# Set resistance under a compliance current

Dear colleague,

In the model below, the resistance reached in a set pulse follows from a competition: the filament grows faster at higher voltage, yet its growth lowers the voltage at fixed current. For a voltage-activated growth law this gives a resistance inversely proportional to the compliance current, up to a logarithm, between two limits that I derive below.

## Premises

The filament is an ohmic column of length $d$, constant resistivity $\rho$ and area $A$, so $R=\rho d/A$. It grows according to

$$\frac{dA}{dt}=a\,e^{V/V_0},$$

where $V$ is the voltage across it and $a$ and $V_0$ are constants. The source holds $V=V_s$ until the current reaches $I_c$; from then on an ideal limiter holds the current at $I_c$. I count $t$ from that moment, and "set resistance" means $R$ at the end of the pulse. With

$$K=I_c\rho d,\qquad V=\frac{K}{A},$$

the limited stage starts at area $K/V_s$. The initial area is taken to be smaller than this. The stage before the limit then lasts at most $K e^{-V_s/V_0}/(aV_s)$, because the area grows at the constant rate $a e^{V_s/V_0}$.

## Dimensional analysis

Six quantities remain: $V$, $V_0$, $V_s$, $K$, $a$ and $t$. Their dimensions are built from voltage, area and time, so there are three independent groups:

$$x=\frac{V}{V_0},\qquad x_s=\frac{V_s}{V_0},\qquad \tau=\frac{a t V_0}{I_c\rho d}.$$

Hence $R=(V_0/I_c)\,x(\tau,x_s)$. At fixed $V_s$ and fixed material parameters, the final voltage depends on pulse length and current through $t/I_c$ alone. You can test this directly: final voltages taken at different currents and pulse lengths must fall on one curve when plotted against $t/I_c$.

Inserting $A=K/V$ in the growth law gives

$$\frac{dx}{d\tau}=-x^2e^{x},\qquad x(0)=x_s,$$

and therefore

$$\tau=F(x)-F(x_s),\qquad F(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du=\frac{E_2(x)}{x},$$

with the exponential integral $E_2(x)=\int_1^\infty e^{-xs}s^{-2}\,ds$.

The local slope of a log-log plot follows by differentiation. Since $\tau\propto 1/I_c$,

$$n\equiv-\frac{\partial\ln R}{\partial\ln I_c}=1-\tau x e^{x}.$$

The other sensitivities use the same number: $\partial\ln R/\partial\ln t=\partial\ln R/\partial\ln a=-(1-n)$ and $\partial\ln R/\partial\ln(\rho d)=1-n$. A slope $n$ close to 1 thus means a resistance insensitive to pulse length, growth prefactor and resistivity.

## Short times or large currents: the pinned regime

For small $\tau$, expand about the start. The second derivative is $d^2x/d\tau^2=x^3(x+2)e^{2x}$, so with $\eta=x_s e^{x_s}\tau$

$$R=\frac{V_s}{I_c}\left[1-\eta+\tfrac12(x_s+2)\eta^2+\dots\right],\qquad (x_s+2)\eta\ll1.$$

The voltage has not yet moved from $V_s$ to leading order, and $R$ is inverse in $I_c$ without a logarithm.

## The logarithmic regime

Now let $V\gg V_0$, and let the pulse be long enough that $F(x_s)\ll F(x)$. The start is then forgotten and $\tau\simeq F(x)$. Substituting $u=x+v$,

$$x^2e^xF(x)=\int_0^\infty\frac{e^{-v}}{(1+v/x)^2}\,dv=1-\frac2x+\frac6{x^2}-\dots$$

In physical units this is

$$t=\frac{K V_0\,e^{-V/V_0}}{aV^2}\left[1-\frac{2V_0}{V}+\frac{6V_0^2}{V^2}-\dots\right].$$

The leading equation $x^2e^x=1/\tau$ is solved by the Lambert function $W$, defined by $We^W=z$:

$$x_0=2\,W\!\left(\frac{1}{2\sqrt{\tau}}\right).$$

To include the first correction, take the logarithm, $x+2\ln x+2/x=\ln(1/\tau)$, and linearise about $x_0$:

$$R\simeq\frac{V_0}{I_c}\left[x_0-\frac{2}{x_0+2}\right].$$

The logarithm becomes explicit for $L=\ln(1/\tau)\gg1$, where $x_0=L-2\ln L+o(1)$ and

$$R\simeq\frac{V_0}{I_c}\left[\ln\frac{I_c\rho d}{a t V_0}-2\ln L\right].$$

The slope is $n=1-1/x+2/x^2-\dots$. It lies below 1 to leading order because a larger current leaves a slightly larger final voltage.

## Long times or small currents: the plateau

For $x\ll1$, the small-argument series of $E_2$ gives

$$F(x)=\frac1x+\ln x+\gamma-1+O(x),$$

with Euler's constant $\gamma$. Inverting $F(x)=\tau+F(x_s)$ at large $\tau$ yields

$$R=\frac{\rho d}{a t}\left[1-\frac{\ln\tau+1-\gamma+F(x_s)}{\tau}+\dots\right].$$

The current has dropped out of the leading term. The reason is that the growth law assigns the rate $a$ to zero voltage, so $A\simeq at$ whatever the current. The plateau therefore rests on that premise about the low-voltage rate.

## The two voltages as parameters

**Source voltage.** At small $V_s$ with the other quantities fixed, the pinned result $R\simeq V_s/I_c$ applies. At large $V_s$ the final voltage approaches $V_0x_\infty$, where $F(x_\infty)=\tau$. Linearising $F(x)=\tau+F(x_s)$ gives the remaining dependence,

$$x=x_\infty-x_\infty^2e^{x_\infty}F(x_s)+\dots$$

The crossover $F(x_s)=\tau$ lies at $V_s=V_0x_\infty$, and the source voltage drops out to leading order once $F(x_s)\ll\tau$.

**Growth voltage.** At small $V_0$ the logarithmic regime applies, because $F(x_s)/\tau$ vanishes exponentially and $\tau$ itself tends to zero. For $V_0\gg V_s$, expand the exponential in the growth law to first order:

$$A=\frac{K}{V_s}+at+\frac{K}{V_0}\ln\!\left(1+\frac{atV_s}{K}\right)+O(V_0^{-2}).$$

If $atV_s/K<1$, a crossover from settling to pinning occurs where $F(x_s)=\tau$, that is, where

$$E_2\!\left(\frac{V_s}{V_0}\right)=\frac{atV_s}{K}.$$

The leading limits, with all other quantities held fixed, are:

| Parameter | Small | Large |
|---|---|---|
| $I_c$ | $\rho d/(at)$ | $V_s/I_c$ |
| $t$ or $a$ | $V_s/I_c$ | $\rho d/(at)$ |
| $\rho$ or $d$ | $\rho d/(at)$ | $V_s/I_c$ |
| $V_s$ | $V_s/I_c$ | $V_0x_\infty/I_c$ |
| $V_0$ | $V_0x_0/I_c$ | $\rho d/(K/V_s+at)$ |

## Where the crossovers lie

I mark the end of the pinned regime by $\tau=F(x_s)$. There $F(x)=2F(x_s)$, and for $x_s\gg1$ the voltage has fallen by $V_0\ln2$ to leading order.

I mark the start of the plateau by $n=1/2$. With $F(x_s)$ dropped, the slope is $n=1-e^xE_2(x)$, so the condition is $e^xE_2(x)=1/2$. Its root is $x_h=$ 0.610, which corresponds to $\tau_h=$ 0.445. In terms of current,

$$I_{\rm low}=\frac{atV_0}{\rho d\,\tau_h},\qquad I_{\rm high}=\frac{atV_0}{\rho d\,F(x_s)}.$$

The logarithmic regime occupies the interior of this window, away from both ends.

## Numbers for a model HfO₂ cell

Take a film of thickness 5 nm, a source voltage of 1 V and a limited stage of 1000 ns, with compliance from 0.01 mA to 1 mA. The material parameters are assumed: $\rho=$ 0.001 Ω cm, $V_0=$ 0.05 V and $a=$ 50 nm²/s. The results below belong to this model cell.

The window runs from $I_{\rm low}=$ 0.112 nA to $I_{\rm high}=$ 10.6 A, so your whole compliance range lies inside it. At 0.1 mA the same crossovers, read as times, are 0.00940 ns and 0.891 s. The stage before the limit lasts at most 2.06 ns at the largest current, less than a hundredth of the pulse.

The final voltage $V=I_cR$ is plotted against the compliance current for a limited stage of 1000 ns, with $V_s=$ 1 V, $d=$ 5 nm and the material parameters fixed at the values above. Inside the window it rises slowly, almost linearly in $\ln I_c$, and the leading logarithmic result $V_0x_0$ follows it closely away from both ends. Below $I_{\rm low}$ the voltage tends to zero, while above $I_{\rm high}$ it levels off at $V_s$ and $V_0x_0$ continues upward.

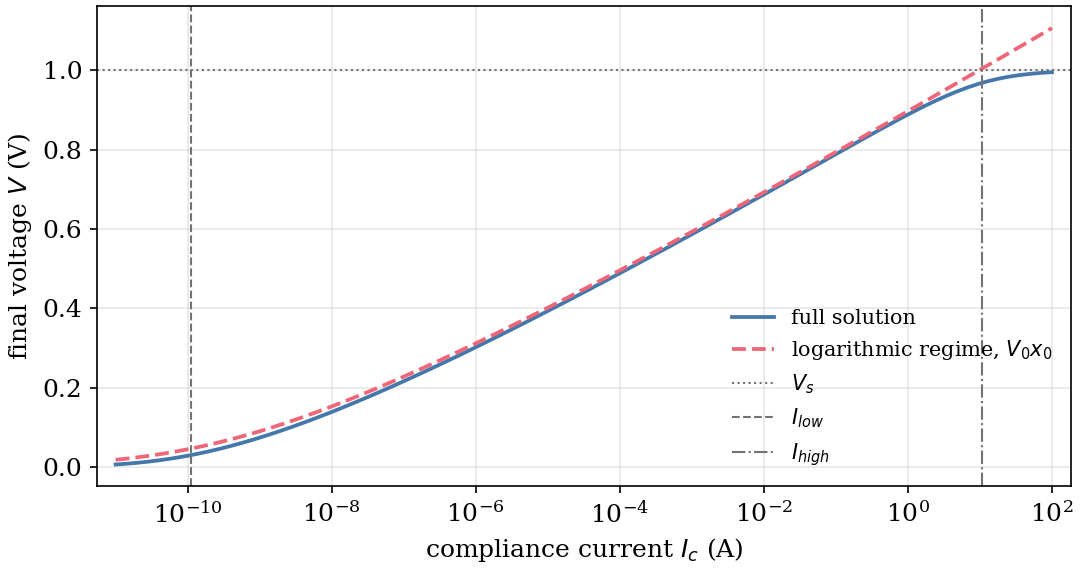

Solving $\tau=F(x)-F(x_s)$ numerically gives:

| $I_c$ (mA) | $\tau$ | $V$ (V) | $A$ (nm²) | $R$ (kΩ) | $R$ from $x_0$ (kΩ) | $R$ corrected (kΩ) | $n$ |
|---|---|---|---|---|---|---|---|
| 0.01 | 5.00 × 10⁻⁶ | 0.394 | 1.27 | 39.4 | 40.2 | 39.2 | 0.897 |
| 0.1 | 5.00 × 10⁻⁷ | 0.489 | 10.2 | 4.89 | 4.96 | 4.88 | 0.914 |
| 1 | 5.00 × 10⁻⁸ | 0.587 | 85.2 | 0.587 | 0.593 | 0.586 | 0.927 |

The corrected formula agrees with the numerical solution within 1% in all three rows. Across the range the current rises by a factor of 100 and the resistance falls by a factor of 67.1, which corresponds to a mean slope of 0.913. A straight line fitted to your log-log plot would therefore return a slope below 1 in this model, with no change of mechanism along the way.

The source voltage has little influence here. Even at 1 mA, raising $V_s$ without limit would change the final voltage by 0.00406 mV. The growth voltage matters more: at 0.1 mA, the crossover to pinning would require $V_0=$ 0.110 V.

The scaling in $t/I_c$ also gives a concrete prediction. Lengthen the limited stage to 10000 ns at 0.1 mA, and the final voltage must equal the one in the first row, 0.394 V. The set resistance then drops from 4.89 kΩ to 3.94 kΩ. A tenfold longer pulse thus lowers $R$ by 19.5%, whereas a tenfold larger current, from 0.1 mA to 1 mA at the original pulse length, lowers it by 88.0%.